VAN DER WAALS REFERENCE PLANE FROM THE SURFACE RESPONSE

1. Result

A molecule sits at height z above a metal. At small lateral wave number q the surface response at imaginary frequency is

g(q,iξ) = g₀(iξ) [1 + 2q D(iξ)] + O(q²).

Then, through order z⁻⁴,

E(z) = −C₃/(z − z_v)³,
C₃ = (ħ/4π) ∫₀^∞ dξ α(iξ) g₀(iξ),
z_v = ∫₀^∞ dξ α g₀ D / ∫₀^∞ dξ α g₀.

The reference plane z_v is the average of D(iξ) with weight α(iξ) g₀(iξ).

2. Conventions and common premises

Gaussian units; α is a volume. The z axis points out of the metal. D, z and z_v are measured from the same origin. All integrals over ξ run from 0 to ∞.

Definition of g: an outer potential e^{qz} e^{iq·x} e^{−iωt} produces the induced potential −g(q,ω) e^{−qz} e^{iq·x} e^{−iωt} outside the metal. Here x is the lateral position.

Premises:
(a) Temperature zero, no retardation, no overlap of the electron clouds.
(b) The molecule is a point dipole with isotropic α and no permanent dipole. A fixed tetrahedral frame, as in CH₄, gives both by symmetry.
(c) The surface is laterally uniform and isotropic. Its static field vanishes at the molecule.
(d) α(iξ) is positive, bounded and integrable; g₀ is positive and bounded.
(e) There are a length ℓ and a bounded K(ξ) with |D| ≤ ℓ and |g − g₀(1 + 2qD)| ≤ K q² e^{2qℓ} for all q. The height satisfies z > ℓ.

3. Route 1: perturbation theory and a Laplace integral

Step 1. Second-order energy.
The coupling is V = −p·F, with p the dipole operator of the molecule and F the field operator of the metal at the molecule. Let ħω_n and ħω_m be the excitation energies of molecule and metal. By (b) and (c), both partners are excited in every intermediate state that contributes:

E = −Σ_{n,m} μ_n² f_m² / [ħ(ω_n + ω_m)].

Here μ_n² is |⟨n|p_x|0⟩|² summed over the states of level n, and f_m² = Σ_i |⟨m|F_i|0⟩|². Isotropy of the molecule removed the cross terms between directions.

Step 2. Imaginary frequencies.
For positive a and b,

1/(a + b) = (2/π) ∫ dξ ab / [(a² + ξ²)(b² + ξ²)].

The response functions of the two partners are

α(iξ) = Σ_n (2ω_n/ħ) μ_n²/(ω_n² + ξ²),
tr R(iξ) = Σ_m (2ω_m/ħ) f_m²/(ω_m² + ξ²).

R is the tensor that gives the reflected field at the dipole, F_i = R_ij p_j. Insertion gives

E = −(ħ/2π) ∫ dξ α(iξ) tr R(iξ).

Step 3. Trace of the reflected field.
A unit charge at (x′,z′) has an induced potential

φ(x,z) = −∫ d²q/(2π)² (2π/q) g e^{iq·(x−x′)} e^{−q(z+z′)}.

A dipole source applies p_j ∂′_j, and the field is −∂_i φ. Hence R_ij = −∂_i ∂′_j φ at coinciding positions. The lateral derivatives contribute q² to the trace, and the normal ones contribute q². With d²q = 2πq dq,

tr R = 2 ∫₀^∞ dq q² g(q,iξ) e^{−2qz}.

Therefore

E(z) = −(ħ/π) ∫ dξ α(iξ) ∫₀^∞ dq q² g(q,iξ) e^{−2qz}.   (A)

Step 4. Small q gives large z.
Two integrals are needed:

∫₀^∞ dq q² e^{−2qz} = 1/(4z³),
∫₀^∞ dq 2q³ e^{−2qz} = 3/(4z⁴).

So

E = −(ħ/4π) ∫ dξ α g₀ [1/z³ + 3D/z⁴] + rest.

By (e) the rest is bounded:

|rest| ≤ (ħ/π) ∫ dξ α K · 3/[4(z − ℓ)⁵] = O(z⁻⁵).

Step 5. Read off the plane.
Expansion of the target form gives

−C₃/(z − z_v)³ = −C₃/z³ − 3C₃z_v/z⁴ + O(z⁻⁵).

The z⁻³ terms fix C₃. The z⁻⁴ terms require C₃z_v = (ħ/4π) ∫ dξ α g₀ D. Since C₃ > 0, division by C₃ gives the stated z_v.

4. Route 2: zero-point energy and a mirror at each frequency

Step 1. Energy from mode frequencies.
Represent molecule and metal by harmonic oscillators with bilinear coupling, first a finite number of them. A free oscillation of the coupled system obeys p = αF and F = Rp, so det(1 − αR) = 0. The block determinant of the equations of motion gives the full ratio

det[1 − α(iξ)R(iξ)] = Π_k (ξ² + Ω_k²)/(ξ² + ω_k²).

Ω_k are the coupled and ω_k the uncoupled frequencies. The coupled system is taken as stable, so each Ω_k² is positive. From

∫ dξ ln[(ξ² + Ω²)/(ξ² + ω²)] = π(Ω − ω)

the change of zero-point energy follows:

E = (ħ/2) Σ_k (Ω_k − ω_k) = (ħ/2π) ∫ dξ ln det(1 − αR).

This form is kept as the metal spectrum becomes continuous.

Step 2. Mirror with the same first-order response.
Place a mirror plane at z = D(iξ). A charge e at height z′ gets an image −g₀e at height 2D − z′. Relative to a mirror at the origin, the image potential outside gains the factor e^{2qD} for each lateral wave. The mirror therefore has the response

g₀ e^{2qD} = g₀(1 + 2qD) + O(q²).

It agrees with the given surface through first order in q. The difference is at most a bounded factor times q² e^{2qℓ}, by (e) and |D| ≤ ℓ. In the reflected dipole field two further factors of q enter, so the difference contributes at most a multiple of ∫₀^∞ dq q⁴ e^{−2q(z−ℓ)}, which is O(z⁻⁵).

Step 3. Reflected field in real space.
The dipole is z − D above the mirror, and its image is 2(z − D) away. The image of a lateral dipole p is −g₀p; that of a normal dipole p is +g₀p. The static dipole field then gives

R_xx = R_yy = g₀/[8(z − D)³],
R_zz = 2g₀/[8(z − D)³],
tr R = g₀/[2(z − D)³].

Step 4. Expand the logarithm.
R is diagonal and of order z⁻³. Hence ln det(1 − αR) = −α tr R + O(z⁻⁶). The quadratic term is integrable because α is bounded and integrable. Thus

E = −(ħ/4π) ∫ dξ α g₀/(z − D)³ + O(z⁻⁵).

Each imaginary frequency contributes an inverse cube about its own mirror plane.

Step 5. Choose one common plane.
Write ⟨D⟩ for the average with weight αg₀. For a trial plane Z, let y = z − Z. Then

⟨(z − D)⁻³⟩ = y⁻³ + 3⟨D − Z⟩ y⁻⁴ + O(y⁻⁵).

The y⁻⁴ term vanishes when Z = ⟨D⟩. This gives z_v = ⟨D⟩ and E = −C₃/(z − z_v)³ + O(z⁻⁵).

5. Check: shift of origin

Move the origin outward by s. Old heights are z = z̃ + s. The outer and induced waves each gain a factor, and the response becomes g̃ = g e^{−2qs}. To first order g̃₀ = g₀ and D̃ = D − s. The average gives z̃_v = z_v − s. So z̃ − z̃_v = z − z_v, and the energy law does not depend on the origin.

6. A metal with a d-electron background

The model for CH₄ on copper keeps two features of the metal: free electrons and a polarisable d-electron background. Both are local dielectrics with sharp edges. Free electrons fill z < 0. The background fills z < −b. The permittivities at iξ are

outer layer, −b < z < 0:  ε_s = 1 + ω_p²/ξ²,
interior, z < −b:  ε_b = ε_s + χ/(1 + ξ²/ω_d²).

Define r₁ = (ε_s − 1)/(ε_s + 1), r₂ = (ε_b − ε_s)/(ε_b + ε_s) and v = e^{−2qb}. In the outer layer the potential is proportional to e^{qz} − r₂v e^{−qz}; this satisfies the matching at z = −b. Outside it is e^{qz} − g e^{−qz}. Continuity of the potential and of ε ∂φ/∂z at z = 0 gives

(1 + g)/(1 − g) = ε_s(1 + r₂v)/(1 − r₂v),

and so

g = (r₁ + r₂v)/(1 + r₁r₂v).

At q = 0, v = 1 and g₀ = (ε_b − 1)/(ε_b + 1). The first derivative is

dg/dq = −2b r₂(1 − r₁²)/(1 + r₁r₂)² at q = 0.

Setting it equal to 2g₀D and inserting r₁ and r₂ gives

D = −b (ε_b² − ε_s²)/[ε_s(ε_b² − 1)].

Consequences:

• −b < D < 0 for ξ > 0. The upper bound follows from ε_b > ε_s. The lower one follows from ε_s(ε_b² − 1) − (ε_b² − ε_s²) = (ε_s − 1)(ε_b² + ε_s) > 0. Hence −b < z_v < 0.
• For ξ → 0, D → 0: the static mirror plane is the free-electron edge.
• For ξ → ∞, D → −b χω_d²/(ω_p² + χω_d²): the background draws the mirror plane inward.
• Premise (e) holds. The first two derivatives of g with respect to v are bounded by 1 and 2, since r₁ and r₂ lie between 0 and 1. The second derivative with respect to q is then at most 12b².

7. Numbers for the model

The molecule has one assumed oscillator, α(iξ) = α₀/(1 + ξ²/ω_a²). With ξ = ω_a tan θ, α dξ = α₀ω_a dθ, and

C₃ = (ħω_a α₀/4π) ∫₀^{π/2} dθ g₀,
z_v = ∫₀^{π/2} dθ g₀D / ∫₀^{π/2} dθ g₀.

Assumed parameters:
α₀ = 2.5 Å³
ħω_a = 14 eV
ħω_p = 9 eV
ħω_d = 10 eV
χ = 4
b = 1 Å

Results of the model:
C₃ = 2.03 eV Å³
z_v = −0.304 Å
D(ξ → ∞) = −0.832 Å

Energies at z = 10 Å:
double integral (A) with the full g: −1.87 meV
−C₃/(z − z_v)³: −1.85 meV
−C₃/z³: −2.03 meV

At this height the law with the reference plane lies closer to the double integral than the law without it.

The plane depends on the molecule through the frequency weight. α₀ cancels from z_v, but ω_a does not. With an assumed ħω_a = 7 eV and the same metal, z_v = −0.206 Å. The plane moves outward, towards the static mirror plane.

The imaginary frequency ξ, as ħξ, is varied in the plot of the mirror position D(iξ), with ħω_p = 9 eV, ħω_d = 10 eV, χ = 4 and b = 1 Å held fixed. The mirror moves inward from the free-electron edge towards its high-frequency limit as ξ grows. Horizontal lines mark this limit and the averages z_v for ħω_a = 14 eV and 7 eV; the lower ω_a gives the plane closer to the edge.

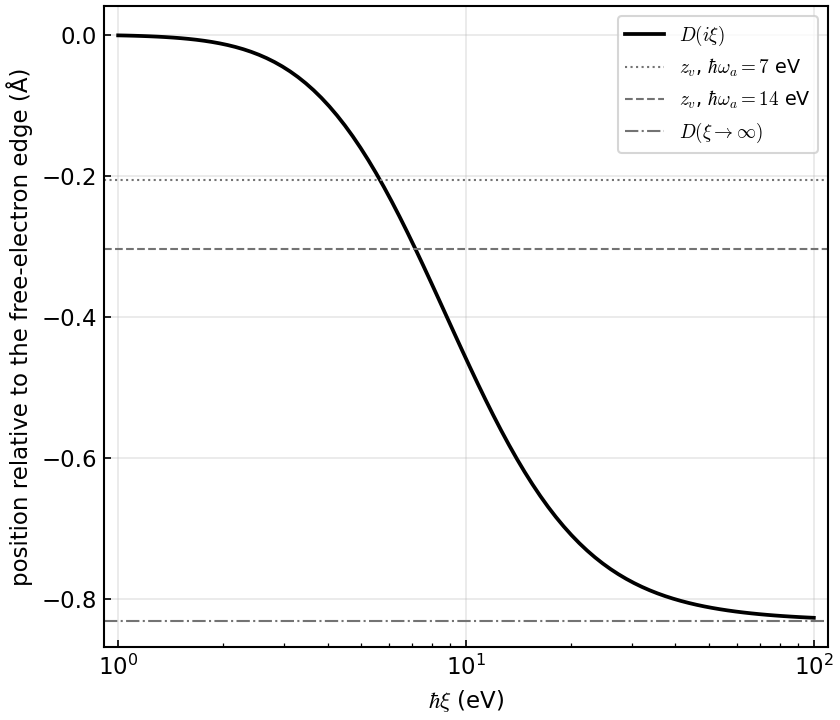

These values belong to the model and are not measured properties of CH₄ or copper.

8. What each route assumes

Both routes use premises (a) to (e). They differ in the energy and in the electrostatics.

Route 1:
• The energy is taken at second order in the dipole coupling.
• The spectra of molecule and metal may be those of any quantum systems; harmonic motion is not required.
• The reflected field is a sum over lateral waves. The plane follows from the z⁻⁴ coefficient of a Laplace integral.

Route 2:
• Molecule and metal are harmonic, their coupling is bilinear, and the coupled system is stable.
• The coupling is kept to all orders in the mode energy. Repeated reflection then enters at order z⁻⁶, beyond the order of the result.
• The reflected field is that of an image dipole. The plane follows from the condition that the average displacement of the mirrors vanishes.